\textbf{Lecturer.} Take one spinless, nonrelativistic particle of constant isotropic mass $m^*$ in a cavity. The potential is zero inside, there is no magnetic field, and the wave function is bounded and vanishes on the wall. The stationary Schr\"odinger equation is
\begin{equation}\label{helm}
\nabla^2\psi+k^2\psi=0,\qquad E=\frac{\hbar^2k^2}{2m^*}.
\end{equation}
Multiplying by $\psi^*$ and integrating by parts gives $k^2\int|\psi|^2=\int|\nabla\psi|^2>0$, so we take $k>0$. In cylindrical coordinates $(\rho,\varphi,z)$ the cavity is
\begin{equation}\label{cavity}
-b+\frac{\rho^2}{4b}\le z\le a-\frac{\rho^2}{4a},\qquad a,b>0 .
\end{equation}
Its walls are paraboloids of focal lengths $a$ and $b$ with a common focus at the origin, and they meet at $\rho=2\sqrt{ab}$, $z=a-b$. The symmetric lens, $a=b=d$, has half-thickness $d$ and rim radius $2d$.

\textbf{Student.} Each wall mixes $\rho$ with $z$. How can a product of functions of one variable vanish on both?

\textbf{Lecturer.} Use parabolic coordinates $\xi,\eta\ge0$, defined by
\begin{equation}\label{coords}
\rho=\xi\eta,\qquad z=\tfrac12(\xi^2-\eta^2).
\end{equation}
The distance from the focus is $r=(\xi^2+\eta^2)/2$, so $\xi^2=r+z$ and $\eta^2=r-z$. Setting $\xi^2=2a$ and eliminating $\eta$ gives $z=a-\rho^2/4a$, the upper wall; likewise $\eta^2=2b$ gives the lower wall. The region \eqref{cavity} becomes the rectangle $0\le\xi\le\sqrt{2a}$, $0\le\eta\le\sqrt{2b}$.

Differentiating \eqref{coords} gives $d\rho^2+dz^2=(\xi^2+\eta^2)(d\xi^2+d\eta^2)$. The coordinates are therefore orthogonal, with scale factors $h_\xi=h_\eta=\sqrt{\xi^2+\eta^2}$ and $h_\varphi=\xi\eta$, and the Laplacian is
\begin{equation}\label{lap}
\nabla^2=\frac{1}{\xi^2+\eta^2}\left[\frac1\xi\,\partial_\xi\,\xi\,\partial_\xi+\frac1\eta\,\partial_\eta\,\eta\,\partial_\eta\right]+\frac{1}{\xi^2\eta^2}\,\partial_\varphi^2 .
\end{equation}

\textbf{Student.} Now the walls are simple, but both denominators couple $\xi$ to $\eta$.

\textbf{Lecturer.} Axial symmetry lets us write $\psi=\chi(\xi,\eta)e^{im\varphi}$, with integer $m$ for single-valuedness. Multiply \eqref{helm} by $-(\xi^2+\eta^2)$ and use $(\xi^2+\eta^2)/\xi^2\eta^2=\xi^{-2}+\eta^{-2}$. The result is
\begin{equation}\label{sum}
(L_\xi+L_\eta)\chi=0,\qquad
L_\xi=-\frac1\xi\,\partial_\xi\,\xi\,\partial_\xi+\frac{m^2}{\xi^2}-k^2\xi^2 ,
\end{equation}
with $L_\eta$ the same operator in $\eta$. For $\chi=f(\xi)g(\eta)$, the ratio $L_\xi f/f$ is independent of $\eta$ and equals $-L_\eta g/g$, which is independent of $\xi$. Both equal a separation constant $\lambda$:
\begin{equation}\label{sep}
L_\xi f=\lambda f,\qquad L_\eta g=-\lambda g .
\end{equation}

\textbf{Student.} Each equation has two solutions and one wall. What removes the second solution?

\textbf{Lecturer.} The lines $\xi=0$ and $\eta=0$ are the two halves of the axis. Near $\xi=0$ the solutions behave as $\xi^{\pm|m|}$, or as $1$ and $\ln\xi$ for $m=0$, and boundedness selects $\xi^{|m|}$. Put $f=\xi^{|m|}u$. The term in $m^2/\xi^2$ cancels, leaving
\begin{equation}\label{ueq}
u''+\frac{2\nu+1}{\xi}\,u'+(k^2\xi^2+\lambda)u=0,\qquad \nu=|m| .
\end{equation}
Introduce the dimensionless quantities $s=k\xi^2/2$ and $\beta=\lambda/4k$, and write $u=F(s)$. Since $\partial_\xi=k\xi\,\partial_s$ and $\partial_\xi^2=k\,\partial_s+2ks\,\partial_s^2$, division by $2k$ gives
\begin{equation}\label{Feq}
sF''+(\nu+1)F'+(s+2\beta)F=0 .
\end{equation}
Finally set $F=e^{-is}w(t)$ with $t=2is$. Then $F'=e^{-is}(2iw'-iw)$ and $F''=e^{-is}(-4w''+4w'-w)$. The terms in $sw$ cancel, and division by $2i$ gives
\begin{equation}\label{kummer}
tw''+(\nu+1-t)w'-\left(\frac{\nu+1}{2}+i\beta\right)w=0 .
\end{equation}
This is Kummer's confluent hypergeometric equation. Its power-series solution is $M(A,B,t)=\sum_{n\ge0}(A)_nt^n/[(B)_n\,n!]$, where $(A)_n$ is the rising factorial, with $A=(\nu+1)/2+i\beta$ and $B=\nu+1$. Hence
\begin{equation}\label{Fsol}
F_\nu(\beta,s)=e^{-is}\,M\!\left(\frac{\nu+1}{2}+i\beta,\;\nu+1,\;2is\right).
\end{equation}
The function $g$ follows by $\xi\to\eta$ and $\beta\to-\beta$. The product $fg\,e^{im\varphi}$ is bounded and solves \eqref{helm} off the axis. It solves it on the axis too, by the removable-singularity theorem: a bounded solution extends smoothly across a line in three dimensions, or across a point in two. The walls lie at $s=ka$ and $s=kb$, so the levels obey
\begin{equation}\label{quant}
F_\nu(\beta,ka)=0,\qquad F_\nu(-\beta,kb)=0 .
\end{equation}

\textbf{Student.} Those look like two complex equations for two real unknowns, $k$ and $\beta$. Isn't that overdetermined?

\textbf{Lecturer.} Insert $F=\sum_n c_ns^n$ into \eqref{Feq}. With $c_0=1$ and $c_{-1}=0$,
\begin{equation}\label{rec}
n(n+\nu)\,c_n=-2\beta\,c_{n-1}-c_{n-2},\qquad n\ge1 .
\end{equation}
Every coefficient is real for real $\beta$, so \eqref{quant} is a pair of real equations.

\textbf{Student.} You still assumed a product, and a real constant. Why should that give every state?

\textbf{Lecturer.} Fix $k$ and $m$. With boundedness at $\xi=0$ and $f(\sqrt{2a})=0$, the operator $L_\xi$ defines a self-adjoint Sturm--Liouville problem with weight $\xi$. Its eigenvalues $\Lambda_0(k;a)<\Lambda_1(k;a)<\dots$ are real and simple, and its eigenfunctions $f_n$ are complete and have $n$ interior nodes. Expand any solution of \eqref{sum} that meets the boundary conditions as $\chi=\sum_nf_n(\xi)g_n(\eta)$. Projecting \eqref{sum} on $f_n$ gives $L_\eta g_n=-\Lambda_n(k;a)\,g_n$. Thus $g_n$ either vanishes or is an eigenfunction of $L_\eta$, and every state is a sum of products whose node numbers $(n_1,n_2)$ satisfy
\begin{equation}\label{match}
\Lambda_{n_1}(k;a)+\Lambda_{n_2}(k;b)=0 .
\end{equation}

\textbf{Student.} For a given pair of node numbers, that might have no root, or several.

\textbf{Lecturer.} It has one. For $f_n$ normalized with weight $\xi$,
\begin{equation}\label{ray}
\Lambda_n=\int_0^{\sqrt{2a}}\left[f_n'^{\,2}+\left(\frac{m^2}{\xi^2}-k^2\xi^2\right)f_n^2\right]\xi\,d\xi ,
\end{equation}
which is positive at $k=0$. The Hellmann--Feynman theorem gives
\begin{equation}\label{hf}
\frac{\partial\Lambda_n}{\partial(k^2)}=-\int_0^{\sqrt{2a}}\xi^2f_n^2\,\xi\,d\xi<0 .
\end{equation}
Next apply the min--max principle to $n+1$ independent trial functions that vanish for $\xi^2<a/2$. It gives $\Lambda_n\le C_n-k^2a/2$ with $C_n$ independent of $k$, so $\Lambda_n\to-\infty$ as $k$ grows. The left side of \eqref{match} therefore falls strictly from a positive value to $-\infty$ and crosses zero once.

Raising $n_1$ or $n_2$ raises that left side, and so does raising $|m|$, by \eqref{ray} and the min--max principle. Each change moves the root to larger $k$. The ground state consequently has $m=0$ and $n_1=n_2=0$.

\textbf{Student.} To get Bessel functions you will set $\lambda=0$. But $\lambda$ is fixed by the walls, so you aren't free to choose it.

\textbf{Lecturer.} In the symmetric lens the walls choose it. For $a=b=d$ the two Sturm--Liouville problems coincide. If $n_1=n_2=n$, equation \eqref{match} reads $2\Lambda_n=0$, so $\lambda=0$. Conversely, if $\lambda=0$, then $f$ and $g$ belong to the same simple eigenvalue, so $n_1=n_2$. The zero-constant states are thus the states with equal node numbers, and the ground state is among them.

Put $\beta=0$ and $F=s^{-\nu/2}v(s)$ in \eqref{Feq}:
\begin{equation}\label{bessel}
v''+\frac{v'}{s}+\left(1-\frac{\nu^2}{4s^2}\right)v=0 .
\end{equation}
This is Bessel's equation of order $\nu/2$. The solution that makes $F$ a power series with $F(0)=1$ is
\begin{equation}\label{Fzero}
F_\nu(0,s)=\Gamma\!\left(1+\frac\nu2\right)\left(\frac2s\right)^{\nu/2}J_{\nu/2}(s).
\end{equation}
The factor $s^{-\nu/2}$ cancels the $\xi^{|m|}$ in $f$, so
\begin{equation}\label{psi3}
\psi\propto J_{|m|/2}\!\left(\frac{k(r+z)}{2}\right)J_{|m|/2}\!\left(\frac{k(r-z)}{2}\right)e^{im\varphi},
\end{equation}
and the two conditions \eqref{quant} merge into
\begin{equation}\label{lens3}
J_{|m|/2}(kd)=0 .
\end{equation}
The state with $n$ nodes in each coordinate takes the $(n+1)$th positive zero. The ground level is the first zero of $J_0$, $kd=2.405$. For $|m|=1$, $J_{1/2}(s)\propto\sin s/\sqrt s$ gives $kd=(n+1)\pi$.

\textbf{Student.} Reflection in the plane $z=0$ exchanges $\xi$ and $\eta$, and \eqref{psi3} is even under it. Where are the odd states?

\textbf{Lecturer.} They have $n_1\ne n_2$, hence $\lambda\ne0$, and need the full conditions \eqref{quant}. For $a=b$, exchanging $n_1$ and $n_2$ leaves \eqref{match} unchanged and reverses $\lambda$. The combinations
\begin{equation}\label{pair}
\chi_\pm=f_{n_1}(\xi)f_{n_2}(\eta)\pm f_{n_2}(\xi)f_{n_1}(\eta)
\end{equation}
therefore have the same energy, one being even and the other odd in $z$.

\textbf{Student.} A wire with this lens as its cross-section has no angle $\varphi$. Is it just the case $m=0$?

\textbf{Lecturer.} No, because the first derivatives in \eqref{lap} come from the scale factor $h_\varphi$, which the wire lacks. Let the wire be infinite along $y$, with cross-section \eqref{cavity} after $\rho\to x$. Write the wave function as $\psi(x,z)e^{iqy}$, so that
\begin{equation}\label{band}
E=\frac{\hbar^2(k^2+q^2)}{2m^*},\qquad (\partial_x^2+\partial_z^2+k^2)\psi=0 ,
\end{equation}
where $k$ is now the transverse wave number. Set $z+ix=(\xi+i\eta)^2/2$, that is, $x=\xi\eta$ and $z=(\xi^2-\eta^2)/2$, with $\xi$ and $\eta$ of either sign and $r=\sqrt{x^2+z^2}$. Both scale factors are again $\sqrt{\xi^2+\eta^2}$, so
\begin{equation}\label{helm2}
\left[\partial_\xi^2+\partial_\eta^2+k^2(\xi^2+\eta^2)\right]\psi=0
\end{equation}
on the rectangle $|\xi|\le\sqrt{2a}$, $|\eta|\le\sqrt{2b}$. A product $f(\xi)g(\eta)$ obeys
\begin{equation}\label{sep2}
f''+(k^2\xi^2+\lambda)f=0,\qquad g''+(k^2\eta^2-\lambda)g=0 .
\end{equation}
Each equation and its interval are symmetric under a change of sign of the variable, and the eigenvalues are simple, so each factor is even or odd.

\textbf{Student.} Then there are four parity combinations, and nothing is singular at the origin to exclude any.

\textbf{Lecturer.} The rectangle covers the lens twice: $(\xi,\eta)$ and $(-\xi,-\eta)$ are the same point. A product of an even and an odd factor would take opposite values there, so $f$ and $g$ must share one parity $(-1)^p$, with $p=0$ or $1$. Since $\xi\to-\xi$ reverses $x$ and keeps $z$, this is the parity in $x$. The allowed products are bounded and single-valued, so the removable-singularity theorem covers the focus.

Put $f=\xi^pu$ with $u$ even. Then \eqref{sep2} becomes $u''+(2p/\xi)u'+(k^2\xi^2+\lambda)u=0$, which is \eqref{ueq} with
\begin{equation}\label{nu2}
\nu=p-\tfrac12=\mp\tfrac12 .
\end{equation}
An even $u$ is a power series in $s$, so \eqref{Fsol}, \eqref{quant} and \eqref{Fzero} carry over with this $\nu$. The argument from \eqref{match} to \eqref{hf} carries over with weight $1$ and no term in $m^2$, where $n$ now counts nodes at $\xi>0$. For the symmetric planar lens the zero-constant states therefore obey
\begin{equation}\label{lens2}
J_{-1/4}(kd)=0\quad(p=0),\qquad J_{1/4}(kd)=0\quad(p=1),
\end{equation}
and their wave functions are
\begin{equation}\label{psi2}
\psi\propto(\mathrm{sgn}\,x)^p\,|x|^{1/2}\,J_{\nu/2}\!\left(\frac{k(r+z)}{2}\right)J_{\nu/2}\!\left(\frac{k(r-z)}{2}\right).
\end{equation}

\textbf{Student.} But $J_{-1/4}$ diverges at zero argument. Shouldn't that family be discarded?

\textbf{Lecturer.} As $\xi\to0$, $J_{-1/4}(k\xi^2/2)$ grows as $|\xi|^{-1/2}$, and the prefactor $|x|^{1/2}=|\xi\eta|^{1/2}$ cancels this growth; the same holds for $\eta$. The family is bounded, and it contains the ground state. Indeed, on the whole interval the factor labelled $(n,p)$ has $2n+p$ nodes, and the eigenvalues $\Lambda$ increase with the number of nodes. At fixed $(n_1,n_2)$ the level with $p=1$ thus lies above that with $p=0$. The planar ground level is the first zero of $J_{-1/4}$, $kd=2.006$, and the lowest level odd in $x$ is the first zero of $J_{1/4}$, $kd=2.781$.

\textbf{Student.} May I use these zeros for any lens, say one with a flat base?

\textbf{Lecturer.} Conditions \eqref{quant} rest on a constant isotropic mass, zero potential inside and hard confocal walls. Conditions \eqref{lens3} and \eqref{lens2} also need $a=b$, which fixes the full width at twice the full thickness. For the half $z\ge0$ of the symmetric lens, with a hard flat base, odd reflection turns each state into a state of the whole lens that is odd in $z$. Its states are therefore the $\chi_-$ of \eqref{pair}, none of which has $\lambda=0$. In the planar case the lowest has $p=0$ and node numbers $(1,0)$.

\textbf{Student.} Then put in numbers for a wire. Which subbands come first, and do the Bessel zeros give them?

\textbf{Lecturer.} Model an InGaAs wire of symmetric lens section by one parabolic conduction band with hard walls. Assume an effective mass $m^*=0.05\,m_e$, with $m_e$ the free-electron mass, and a half-thickness $d=5$~nm, so that the section is 10~nm thick and 20~nm wide. The energies that follow belong to this model and are measured from the band edge. By \eqref{band}, each subband begins at $q=0$, at the energy
\begin{equation}\label{edge}
E=\frac{\hbar^2}{2m^*d^2}\,(kd)^2,\qquad \frac{\hbar^2}{2m^*d^2}=30.48\ \mathrm{meV}.
\end{equation}
The levels rise with $n_1$, $n_2$ and $p$. Every state other than the two with node numbers $(0,0)$ therefore lies at or above the pair with $p=0$ and node numbers $(1,0)$, $(0,1)$. For that pair we solve $F_{-1/2}(\beta,kd)=F_{-1/2}(-\beta,kd)=0$ numerically, and for the other two we use \eqref{lens2}:

\begin{center}
\begin{tabular}{ccccc}
$p$ & $(n_1,n_2)$ & $\beta$ & $kd$ & $E$ (meV) \\
\hline
$0$ & $(0,0)$ & $0$ & 2.006 & 122.7 \\
$1$ & $(0,0)$ & $0$ & 2.781 & 235.7 \\
$0$ & $(1,0)$, $(0,1)$ & $\pm 0.310$ & 3.547 & 383.6 \\
\end{tabular}
\end{center}

The two lowest subbands of the model wire are thus Bessel states, separated by 113~meV. The third level is a degenerate pair with nonzero separation constant, 261~meV above the lowest subband edge.

The sum $\Lambda_{n_1}+\Lambda_{n_2}$ in \eqref{match}, multiplied by $d$ to make it dimensionless, is plotted against $kd$ for the symmetric planar lens, $a=b=d$, with one curve for each row of the table, labelled by $p$ and $(n_1,n_2)$. Each curve falls steadily from a positive value and crosses zero once, at its level. The first two crossings are the Bessel zeros $kd=2.006$ and $kd=2.781$, where each eigenvalue vanishes separately; at the third, $kd=3.547$, two nonzero eigenvalues of opposite sign cancel.

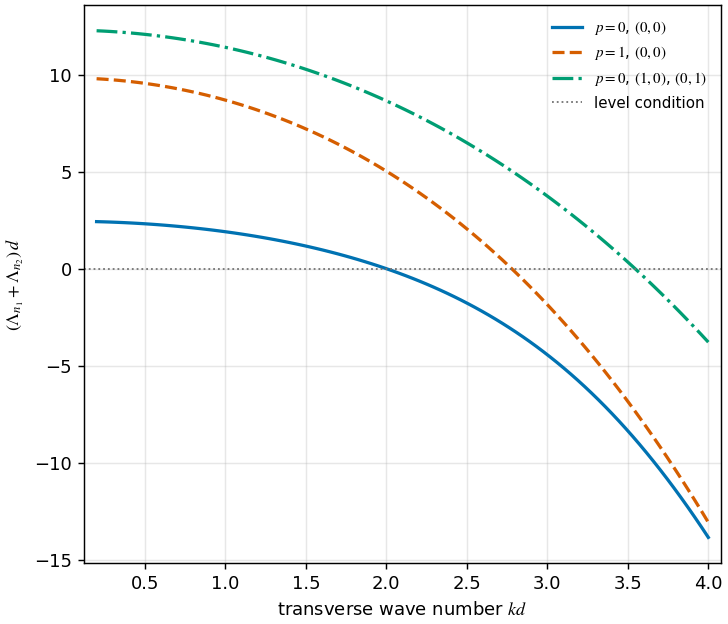

